# Choosing the renormalization scale

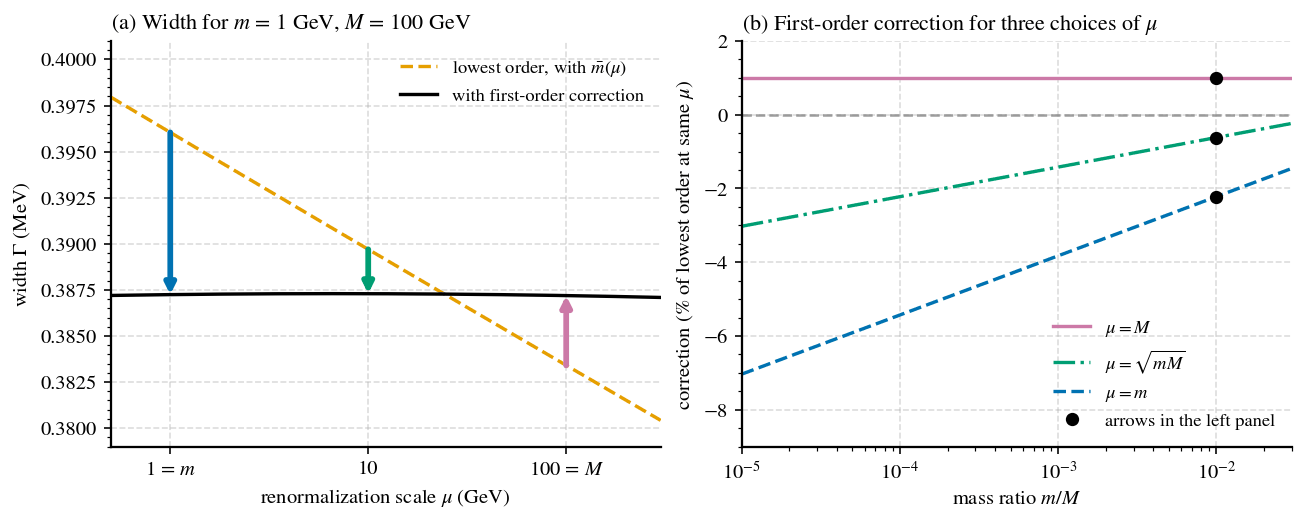

A model neutral scalar of mass $M$ decays into a much lighter charged fermion pair, each of mass $m$. The width, with photon emission included, is calculated to first order in the electromagnetic coupling. The setting $\mu$ is the scale at which the running mass $\bar m(\mu)$, and with it the scalar's coupling, is evaluated.

**1. Which $\mu$ makes the correction vanish in (a)?**

The one where the two curves cross. Uncalculated higher orders need not vanish there.

**2. What does moving $\mu$ from $m$ to $M$ change?**

Mostly the bookkeeping. The dashed width falls from 0.396 to about 0.3835 MeV, or 3%, while the solid one hardly moves. The correction must therefore rise by about three percentage points, as the outer dots in (b) confirm.

**3. Why is the green line in (b) half as steep as the blue?**

The correction is a constant plus a multiple of $\ln(\mu/M)$. Setting $\mu=\sqrt{mM}$ halves the logarithm that $\mu=m$ gives; $\mu=M$ removes it.

**4. Green has the smallest correction at the dots. Should we keep it for lighter fermions?**

No. Follow it left until it lies farther from zero than pink. With $\mu=M$, the growing logarithm sits in $\bar m(M)$, where the renormalization-group equation can sum it to all orders. The running drawn here is only first-order.